## Optimum exposure of a latent image and its exposure latitude

### Statement

Let $m$ be the unconverted fraction of photoacid generator, $E$ the incident dose, $I(x)>0$ the dimensionless relative intensity and $C$ the conversion constant. With first-order conversion, intensity constant in time and no diffusion,

$$m(x)=e^{-CE\,I(x)} .$$

**Gradient.** At every position,

$$\left|\frac{dm}{dx}\right|=m\ln\frac1m\,\left|\frac{d\ln I}{dx}\right| .$$

At a fixed position with $dI/dx\neq0$, varying the dose makes this largest at $m=1/e$, where it equals $|d\ln I/dx|/e$.

**Latitude.** Let a positive-tone threshold resist dissolve where $m<m_{\rm th}$, with $0<m_{\rm th}<1$. Let a bright space of width $w$ be centred at $x=0$ in an even, smooth image that falls through its edge at $x=w/2$. Write $L=|d\ln I/dx|$ at that edge and $E_0$ for the nominal dose. The full dose range that keeps the width between $(1-\delta)w$ and $(1+\delta)w$ is, to first order in $\delta$,

$$\frac{\Delta E}{E_0}=\delta\,wL ,\qquad\text{so}\qquad \frac{\Delta E}{E_0}=\frac{wL}{10}\quad\text{for }\delta=\tfrac1{10}.$$

### Proof of the gradient result

Differentiation gives $dm/dx=-CE\,I'\,m$. Since $CE\,I=\ln(1/m)$, this is $-m\ln(1/m)\,I'/I$, whose magnitude is the stated one.

At fixed $x$ the factor $|I'/I|$ does not depend on dose. The other factor, $g(m)=-m\ln m$, has $g'(m)=-\ln m-1$, which vanishes at $m=1/e$. Because $g''(m)=-1/m<0$, this is the maximum on $0<m<1$. The corresponding dose is $E=1/(C\,I(x))$.

### Model setting

A resist exposed at 248 nm receives the image

$$I(x)=I_0\left[1+V\cos\frac{2\pi x}{p}\right],\qquad p=2w,$$

with $w$ = 200 nm. The assumed model parameters are $I_0$ = 0.5, $V$ = 0.8 and $C$ = 0.005 m²/J. The threshold is assumed to be $m_{\rm th}=1/e$, which puts the nominal edge at the optimum gradient.

At $x=w/2=p/4$ the cosine is zero, so $I=I_0$ and

$$E_0=\frac1{CI_0},\qquad L=\frac{2\pi V}{p}=\frac{\pi V}{w}.$$

The nominal dose is 400 J/m², and the gradient of $m$ at the edge has magnitude 0.00462 nm⁻¹.

### Wrong attempt

**This derivation is wrong.** At the edge, $E\,I(x)$ is constant, so $d\ln E=L\,dx$. The width changes by $dw$, so set

$$dx=dw .$$

The permitted widths span $2\delta w$, hence

$$\frac{\Delta E}{E_0}=2\delta\,wL\qquad\textbf{(wrong)}.$$

For $\delta=1/10$ the model setting then gives a fractional range of 0.503.

### Symptom

Centre this range on $E_0$ and return its end doses to the threshold condition. For a dose $E$ the printed width $w'$ satisfies

$$1+V\cos\frac{\pi w'}{p}=\frac{E_0}{E},\qquad w'=\frac p\pi\arccos\left[\frac{E_0/E-1}{V}\right].$$

The end doses print 145 nm and 232 nm. The permitted limits are 180 nm and 220 nm, so both ends violate the specification that the range was meant to keep.

### Faulty line

The fault is $dx=dw$. The edges lie at $x=-w/2$ and $x=+w/2$. When the width grows by $dw$, each edge moves outward by half of it:

$$dx=\frac{dw}{2}.$$

### Mended derivation

The threshold condition at the right-hand edge gives the dose needed for width $w$:

$$E(w)=\frac{\ln(1/m_{\rm th})}{C\,I(w/2)} .$$

Taking the logarithm and differentiating, with the factor $1/2$ from the argument $w/2$,

$$\frac{d\ln E}{dw}=-\frac12\left.\frac{d\ln I}{dx}\right|_{w/2}=\frac L2 .$$

The full span of widths is $2\delta w$, so

$$\frac{\Delta E}{E_0}=\frac L2\,(2\delta w)=\delta\,wL .$$

The difference $E(w+\delta w)-E(w-\delta w)$ is odd in $\delta$, so its first correction is of order $\delta^3$. The constants $C$ and $m_{\rm th}$ cancel from the fractional range at a given $w$ and $L$. ∎

### Size of the error

For $\delta=1/10$ in the model setting:

| Derivation | $\Delta E/E_0$ | $\Delta E$ in J/m² |
|---|---|---|
| One edge moves (wrong) | 0.503 | 201 |
| Two edges move | 0.251 | 101 |
| Threshold condition solved at both width limits | 0.254 | 102 |

The slip doubles the first-order latitude. It overstates the first-order dose range by 101 J/m².

Compared with the threshold condition solved at both width limits, the two-edge result stays close, while the one-edge result rises about twice as steeply. The fractional dose range is plotted against the tolerance $\delta$ for the model image, with $w$ = 200 nm and $V$ = 0.8 held fixed. Towards larger $\delta$ the solved range bends slightly above the two-edge line, which is the higher-order correction.

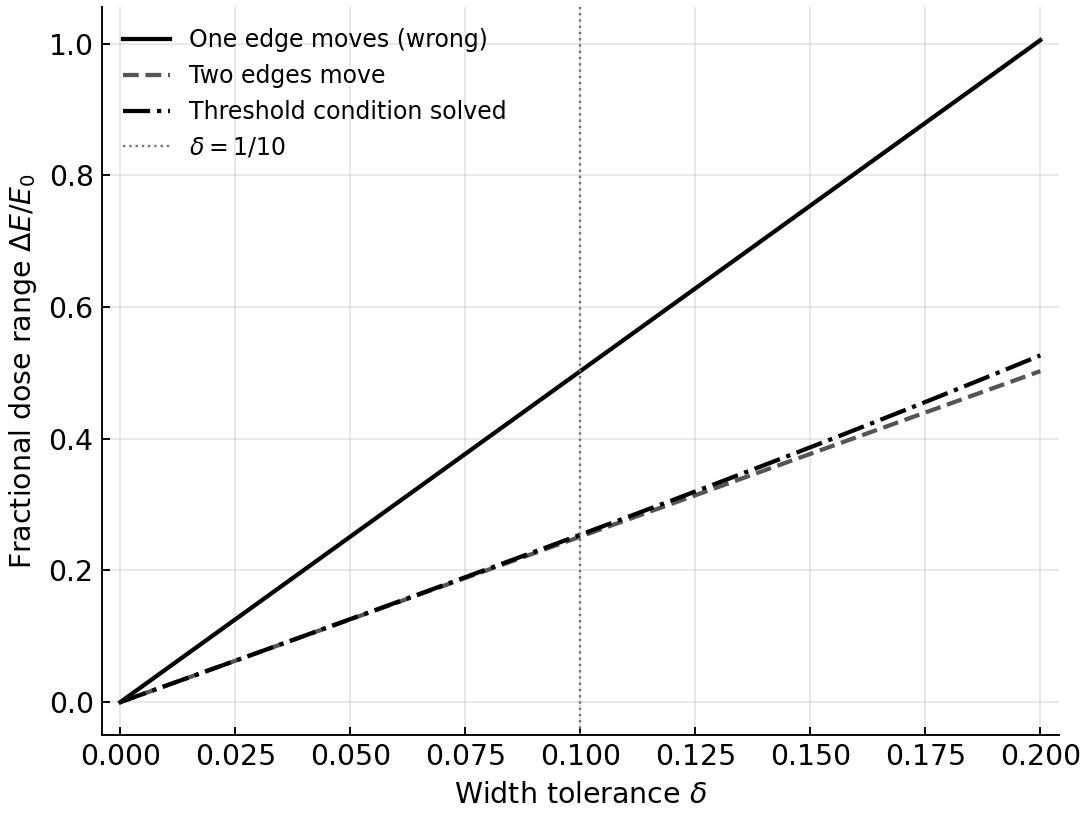

